# Ambipolar limit on base penetration by the developer cation

A base MOH enters a resist layer as two ions, M⁺ and OH⁻, with diffusion coefficients $D_{\rm M}$ and $D_{\rm OH}$. Under the premises below the two advance together with the single coefficient

$$D=\frac{2D_{\rm M}D_{\rm OH}}{D_{\rm M}+D_{\rm OH}},$$

which stays below $2D_{\rm M}$ however mobile the hydroxide is. Each comment supplies one step between the motion of the separate ions and this limit on penetration.

## 1. What has to be assumed

The layer occupies $0<x<L$, with the developer at $x<0$ and the substrate at $x=L$. Positive fluxes and fields point toward the substrate. $R$ is the gas constant, $F$ the Faraday constant, $T$ the temperature and $t$ the time.

- **P1, the layer.** It is rigid, uniform and isothermal. Connected pores of volume fraction $p$ hold water at rest. All quantities are averages over many pores and depend on $x$ and $t$.
- **P2, no charge and no reaction.** The polymer carries no charge, binds no ions and consumes no hydroxide. For a methacrylate this excludes ionisation of acid groups and hydrolysis of esters.
- **P3, two ions.** The base is fully dissociated, and the model contains no mobile ions besides M⁺ and OH⁻. Their concentrations $c_{\rm M}$ and $c_{\rm OH}$ are counted in moles per volume of pore liquid.
- **P4, dilution.** The solution is ideal, and each ion responds to the gradient of its own electrochemical potential. The coefficients $D_{\rm M}$ and $D_{\rm OH}$ are constants that include the hindrance by the pore network. The cation is the slower ion: $0<D_{\rm M}<D_{\rm OH}$.
- **P5, electroneutrality.** The concentrations are equal, $c_{\rm M}=c_{\rm OH}=c$.
- **P6, start and boundaries.** The pores initially contain base at a uniform concentration $c_0>0$. From $t=0$ the developer holds the pore liquid at $x=0$ at $c_s>c_0$. The substrate blocks both ions.

## 2. Where the flux law comes from

An ion $i$ of charge number $z_i=\pm1$ in the electric potential $\psi$ has, by P4, the molar electrochemical potential

$$\mu_i=\mu_i^\circ+RT\ln(c_i/c^\circ)+z_iF\psi ,$$

where $\mu_i^\circ$ and the reference concentration $c^\circ$ are constants. The force per mole is $-\partial_x\mu_i$. By the Einstein relation the mean velocity is this force times $D_i/RT$, and the flux $J_i$ is the velocity times $c_i$. With the field $E=-\partial_x\psi$ and the reduced field $\mathcal E=FE/RT$, an inverse length, this gives the Nernst–Planck equations

$$J_{\rm M}=-D_{\rm M}\left(\partial_xc_{\rm M}-c_{\rm M}\mathcal E\right),\qquad J_{\rm OH}=-D_{\rm OH}\left(\partial_xc_{\rm OH}+c_{\rm OH}\mathcal E\right).\tag{1}$$

These fluxes refer to the pore area. Per area of film the flux is $pJ_i$, and per volume of film the content is $pc_i$. P2 removes all sources and sinks, and the constant $p$ cancels from the balance of each ion:

$$\partial_tc_i=-\partial_xJ_i .\tag{2}$$

## 3. Why equal concentrations lead to equal fluxes

This step needs a boundary condition as well as P5. Subtracting the two balances (2) gives

$$\partial_t(c_{\rm M}-c_{\rm OH})=-\partial_x(J_{\rm M}-J_{\rm OH}).$$

The left side vanishes by P5. The current density $pF(J_{\rm M}-J_{\rm OH})$ is therefore the same at every depth, but its value is still open. P6 fixes it: both fluxes vanish at the substrate, so the current is zero there and hence throughout the layer. Thus

$$J_{\rm M}=J_{\rm OH}=J.\tag{3}$$

Through any plane, each hydroxide ion that passes on balance is matched by one cation.

## 4. Which field makes the fluxes equal

The two ions have the same concentration gradient and different coefficients, so (3) requires a field wherever that gradient is nonzero. Inserting (1) with P5 into (3) gives

$$-D_{\rm M}\partial_xc+D_{\rm M}c\,\mathcal E=-D_{\rm OH}\partial_xc-D_{\rm OH}c\,\mathcal E .$$

Define the sum and the relative difference of the coefficients,

$$S=D_{\rm M}+D_{\rm OH},\qquad \beta=\frac{D_{\rm OH}-D_{\rm M}}{S},$$

so that $0<\beta<1$ by P4. Collecting the field terms gives $Sc\,\mathcal E=-(D_{\rm OH}-D_{\rm M})\,\partial_xc$, or

$$\mathcal E=-\beta\,\partial_x\ln c .\tag{4}$$

Where the concentration falls with depth, the field points into the film. It pulls the cation forward and holds the hydroxide back. Integrating $\partial_x\psi=-(RT/F)\mathcal E$ from the surface gives the diffusion potential within the pore liquid,

$$\psi(x)-\psi(0)=\beta\,\frac{RT}{F}\ln\frac{c(x)}{c_s}.\tag{5}$$

The less concentrated interior is negative relative to the surface. The potential difference depends on the two end concentrations and not on the shape of the profile between them. The premise $c_0>0$ keeps it finite.

## 5. How the field drops out

By (4), $c\,\mathcal E=-\beta\,\partial_xc$. The drift term of each ion is thus proportional to its diffusion term, and (1) becomes

$$J_{\rm M}=-D_{\rm M}(1+\beta)\,\partial_xc,\qquad J_{\rm OH}=-D_{\rm OH}(1-\beta)\,\partial_xc .\tag{6}$$

Since $1+\beta=2D_{\rm OH}/S$ and $1-\beta=2D_{\rm M}/S$, the two prefactors agree, as (3) demands. Their common value is the ambipolar diffusion coefficient,

$$\boxed{D=\frac{2D_{\rm M}D_{\rm OH}}{D_{\rm M}+D_{\rm OH}}}=\frac S2\,(1-\beta^2).\tag{7}$$

It is constant, so inserting $J=-D\,\partial_xc$ into (2) gives

$$\partial_tc=D\,\partial_x^2c .\tag{8}$$

No expansion in the concentration difference was made. Within P1–P6 equation (8) holds for any ratio $c_s/c_0$, although the original equations (1) contain the product of concentration and field. By the maximum principle for (8), $c$ stays between $c_0$ and $c_s$, which justifies the division by $c$ in (4).

## 6. Where the factor 2 comes from, and why it is a ceiling

The electric terms cancel in the sum of the two electrochemical potentials. The total force on a mole of ion pairs is therefore $-2RT\,\partial_x\ln c$, with one contribution $-RT\,\partial_x\ln c$ from each ion. By (3) and P5 both ions move at the velocity $J/c$, so their friction coefficients $RT/D_i$ add. The force balance reads

$$\left(\frac{RT}{D_{\rm M}}+\frac{RT}{D_{\rm OH}}\right)\frac Jc=-2RT\,\partial_x\ln c ,$$

which gives $2/D=1/D_{\rm M}+1/D_{\rm OH}$. This is (7), written as a harmonic mean. The 2 counts the ions that supply the driving force, while the friction is the sum of two unequal parts.

Equation (6) shows the same result from the side of the cation. Its drift flux is $\beta$ times its diffusion flux, and $\beta<1$, so the field adds less than the cation's own diffusion already supplies:

$$D_{\rm M}<D<2D_{\rm M},\qquad \frac{2D_{\rm M}-D}{2D_{\rm M}}=\frac{D_{\rm M}}{S}.\tag{9}$$

The second relation gives the fractional distance from the ceiling. It tends to zero as $D_{\rm M}/D_{\rm OH}\to0$, and hence

$$D\to2D_{\rm M}\quad\text{for}\quad D_{\rm M}/D_{\rm OH}\to0 .\tag{10}$$

In this limit $\beta\to1$, and (5) becomes $c=c_s\exp\{F[\psi(x)-\psi(0)]/RT\}$. That is the Boltzmann distribution of a singly charged anion. The hydroxide is then in equilibrium with the field, and the entire driving force of the pair acts against the friction of the cation.

Differentiating (7) shows how control is shared at a finite ratio:

$$\frac{\partial\ln D}{\partial\ln D_{\rm M}}=\frac{D_{\rm OH}}{S},\qquad \frac{\partial\ln D}{\partial\ln D_{\rm OH}}=\frac{D_{\rm M}}{S}.$$

The two sensitivities add to one, and the larger belongs to the slower ion.

The approach to the ceiling in (9) and (10) is shown in the figure, where $D/D_{\rm M}$ from (7) is plotted against $D_{\rm OH}/D_{\rm M}$ at fixed $D_{\rm M}$. The curve starts at 1 for equally mobile ions and levels off below 2 as control passes to the cation. At the ratio 5.0 of the LiOH model in Section 11 it has already reached 1.67, so even an arbitrarily mobile hydroxide adds little more.

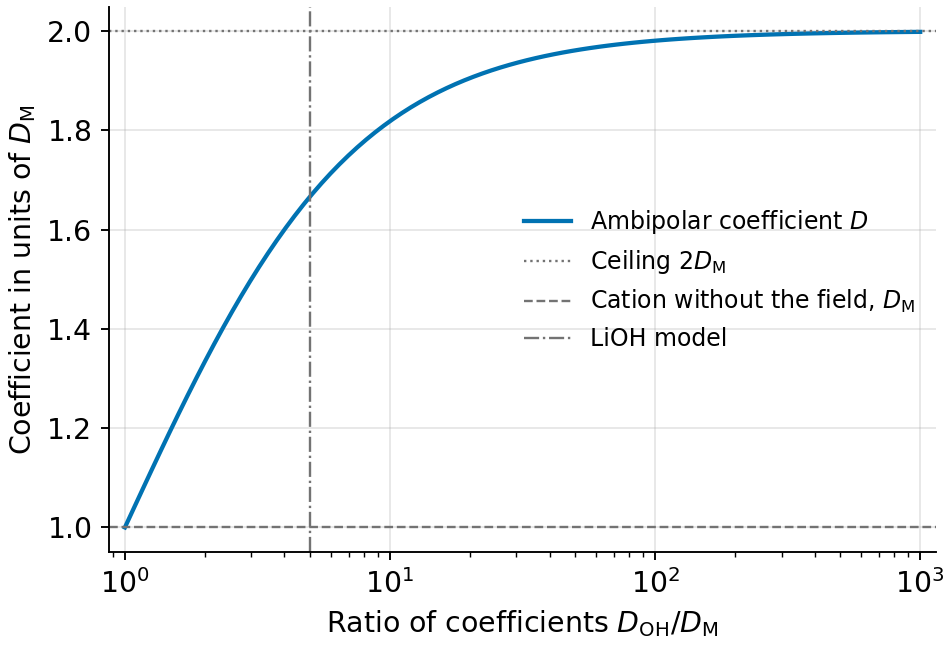

## 7. How a limit on the coefficient becomes a limit on depth

Let $w=(c-c_0)/(c_s-c_0)$ be the fraction of the concentration step that has arrived. It obeys (8), starts from zero and equals one at the surface.

**A deep layer.** For $L\to\infty$ the problem contains no fixed length, so take $w$ to be a function of $\eta=x/(2\sqrt{Dt})$. Equation (8) becomes $w''+2\eta w'=0$, with primes denoting $d/d\eta$. One integration gives $w'\propto e^{-\eta^2}$. A second, with $w(0)=1$ and $w(\infty)=0$, gives

$$w=\operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-y^2}dy .\tag{11}$$

Define the penetration depth $x_{1/2}$ by $w=1/2$, and let $\eta_{1/2}$ solve $\operatorname{erfc}\eta_{1/2}=1/2$. The uptake $N$ per area of film is $p(c_s-c_0)\int_0^\infty w\,dx$. Integration by parts gives $\int_0^\infty\operatorname{erfc}\eta\,d\eta=1/\sqrt\pi$, so

$$x_{1/2}=2\eta_{1/2}\sqrt{Dt},\qquad N=2p(c_s-c_0)\sqrt{Dt/\pi}.\tag{12}$$

Both scale as $\sqrt D$. Relative to a neutral solute with the cation's coefficient, both are larger by $\sqrt{D/D_{\rm M}}=\sqrt{1+\beta}$, a factor below $\sqrt2$. In particular,

$$x_{1/2}<2\eta_{1/2}\sqrt{2D_{\rm M}t}.\tag{13}$$

**A layer of finite thickness.** The deficit $1-w$ vanishes at $x=0$ and has zero slope at $x=L$, where $J=0$. The functions $\sin k_nx$ with $k_n=(2n+1)\pi/2L$ meet both conditions, and by (8) each decays at the rate $Dk_n^2$. The initial deficit is one, with expansion coefficients $(2/L)\int_0^L\sin k_nx\,dx=4/[(2n+1)\pi]$. Therefore

$$w=1-\frac4\pi\sum_{n=0}^\infty\frac{\sin k_nx}{2n+1}\,e^{-Dk_n^2t}.\tag{14}$$

At the substrate $\sin k_nL=(-1)^n$, and $w$ depends on the single variable $\tau=Dt/L^2$. Let $\tau_{1/2}$ be the value at which it first reaches $1/2$. The arrival time then has a lower bound set by the cation:

$$t_{1/2}=\tau_{1/2}\frac{L^2}{D}>\tau_{1/2}\frac{L^2}{2D_{\rm M}}.\tag{15}$$

## 8. How a neutral layer can carry a varying field

The field (4) varies with depth, and Gauss's law requires a charge for that. Assign the film a uniform permittivity $\varepsilon$, so that $\varepsilon\,\partial_xE=pF(c_{\rm M}-c_{\rm OH})$. In reduced form,

$$\partial_x\mathcal E=\frac{c_{\rm M}-c_{\rm OH}}{2c\lambda^2},\qquad \lambda^2=\frac{\varepsilon RT}{2pF^2c},\tag{16}$$

where $\lambda$ is the Debye length of the film at concentration $c$. P5 takes the place of this equation in the derivation: it drops the difference $c_{\rm M}-c_{\rm OH}$ from the transport equations and leaves the field to be fixed by (3). Equation (16) then serves as a consistency check. Inserting (4) gives the relative imbalance needed to support the field,

$$\delta=\frac{c_{\rm M}-c_{\rm OH}}{c}=-2\beta\lambda^2\,\partial_x^2\ln c .\tag{17}$$

P5 is self-consistent where $|\delta|\ll1$. For the profile (11), $\partial_x^2=(4Dt)^{-1}d^2/d\eta^2$, so at fixed $\eta$ the imbalance falls as $1/t$. At a given ratio $c_s/c_0$ the condition is met once $\sqrt{Dt}$ is sufficiently large compared with the Debye length at $c_0$, the largest in the layer.

## 9. Whether the ceiling survives without electroneutrality

For small disturbances P5 can be dropped and (1), (2) and (16) solved together. Write $c_{\rm M}=\bar c+u(t)\sin kx$ and $c_{\rm OH}=\bar c+v(t)\sin kx$ about a uniform, field-free state $\bar c$. With $\bar c=c_s$ and $k=k_n$ this describes the late stage of filling the layer.

To first order the drift terms in (1) contain $\bar c\,\mathcal E$, whose derivative is $(u-v)\sin kx/2\lambda^2$ by (16), with $\lambda$ taken at $\bar c$. With $s=k^2\lambda^2$, the balances (2) become

$$\frac{d}{dt}\begin{pmatrix}u\\v\end{pmatrix}=-\frac1{2\lambda^2}\begin{pmatrix}D_{\rm M}(1+2s)&-D_{\rm M}\\-D_{\rm OH}&D_{\rm OH}(1+2s)\end{pmatrix}\begin{pmatrix}u\\v\end{pmatrix}.$$

The two decay rates have the sum $S(1+2s)/2\lambda^2$ and the product $D_{\rm M}D_{\rm OH}\,s(1+s)/\lambda^4$. Using $4D_{\rm M}D_{\rm OH}=S^2(1-\beta^2)$ in the quadratic formula gives

$$\Gamma_\pm=\frac{S}{4\lambda^2}\,(1+2s\pm Q),\qquad Q=\sqrt{1+4\beta^2s(1+s)} .\tag{18}$$

As $s\to0$ the fast rate tends to $S/2\lambda^2$. Subtracting the two rows of the matrix equation at $s=0$ shows that this is the decay rate of the charge, $u-v$. For the slow rate, the expansion $Q=1+2\beta^2s+2\beta^2(1-\beta^2)s^2+O(s^3)$ gives

$$\Gamma_-=Dk^2\left[1-\beta^2s+O(s^2)\right].\tag{19}$$

The coefficient (7) is thus recovered without assuming neutrality, with a leading relative correction $-\beta^2k^2\lambda^2$.

A bound for every $s>0$ follows from two differences of squares:

$$Q^2-(1+2\beta^2s)^2=4\beta^2(1-\beta^2)s^2>0,\qquad (1+2\beta s)^2-Q^2=4\beta(1-\beta)s>0 .$$

Hence $1+2\beta^2s<Q<1+2\beta s$. Inserting these limits into (18), with $S(1-\beta)/2=D_{\rm M}$, gives

$$D_{\rm M}k^2<\Gamma_-<Dk^2<2D_{\rm M}k^2 .$$

Charge separation lowers the slow rate, so the ceiling holds for this mode at every wavelength.

## 10. Why the layer has to be uncharged

Restore electroneutrality, but relax P2 by giving the polymer a uniform, constant concentration $X$ of fixed negative charges, counted per pore volume. With $c_{\rm OH}=c$, neutrality now reads $c_{\rm M}=c+X$. The two gradients are still equal, and the argument for (3) is unchanged. Equations (1) become

$$\frac J{D_{\rm M}}=-\partial_xc+(c+X)\,\mathcal E,\qquad \frac J{D_{\rm OH}}=-\partial_xc-c\,\mathcal E .$$

Multiplying the first by $c$ and the second by $c+X$ and adding removes the field. The result is $J=-D_X\,\partial_xc$ with

$$D_X=\frac{D_{\rm M}D_{\rm OH}\,(2c+X)}{D_{\rm M}(c+X)+D_{\rm OH}\,c}.\tag{20}$$

At $X=0$ this is (7), whereas for $X/c\to\infty$ it tends to $D_{\rm OH}$. Subtracting $2D_{\rm M}$ shows that $D_X$ exceeds the ceiling when $X(D_{\rm OH}-2D_{\rm M})>2D_{\rm M}c$. The absence of fixed charge is therefore a working condition of (9), and with it of the bounds (13) and (15).

## 11. Numerical illustration: LiOH in a porous methacrylate film

Take a model film of a porous methacrylate resist that obeys P1–P6, with M⁺ = Li⁺. Its assumed parameters are $D_{\rm M}$ = 1.0 × 10⁻¹¹ m²/s, $D_{\rm OH}$ = 5.0 × 10⁻¹¹ m²/s, a porosity $p$ = 0.25 and a relative permittivity of 20. All results below belong to this model. The thickness is 500 nm and the temperature 298 K, and the LiOH concentrations are $c_0$ = 1 mol/m³ and $c_s$ = 10 mol/m³.

The coefficients give $\beta$ = 0.667 and, by (7), $D$ = 1.67 × 10⁻¹¹ m²/s. By (9) this lies 16.7 % below the ceiling $2D_{\rm M}$. Doubling the cation's coefficient would raise $D$ by 71 %, while doubling that of hydroxide would raise it by 9.1 %.

Solving (11) and (14) for the half-way level gives $\eta_{1/2}$ = 0.477 and $\tau_{1/2}$ = 0.379. The table lists the deep-layer depth (12) at $t$ = 0.5 ms and the arrival time (15) at the substrate, each evaluated with four coefficients.

| Case | Coefficient | $x_{1/2}$ (nm) | $t_{1/2}$ (ms) |
|---|---|---|---|
| Li⁺ without the field | $D_{\rm M}$ | 67.4 | 9.47 |
| LiOH, coupled | $D$ | 87.1 | 5.68 |
| Ceiling | $2D_{\rm M}$ | 95.4 | 4.73 |
| OH⁻ without the field | $D_{\rm OH}$ | 151 | 1.89 |

At 0.5 ms the deep-layer profile holds an uptake of 2.32 × 10⁻⁷ mol/m². By (5), its undisturbed interior lies 39.4 mV below the potential at the surface.

The Debye length (16) is 9.71 nm at $c_0$ and 3.07 nm at $c_s$. For the same profile the imbalance (17) has its greatest magnitude at a depth of 282 nm, where hydroxide is in excess by 0.52 %. This is below one percent, consistent with P5. In the late stage of filling, the slowest mode has $s$ = 9.3 × 10⁻⁵, and its rate from (18) falls short of $Dk_0^2$ by the fraction 4.1 × 10⁻⁵.

In this model the base reaches the half-way level at the substrate after 5.68 ms, which is 3.0 times the time that the hydroxide coefficient alone would give. With the Li⁺ coefficient held fixed, no increase in hydroxide mobility can bring that time below 4.73 ms.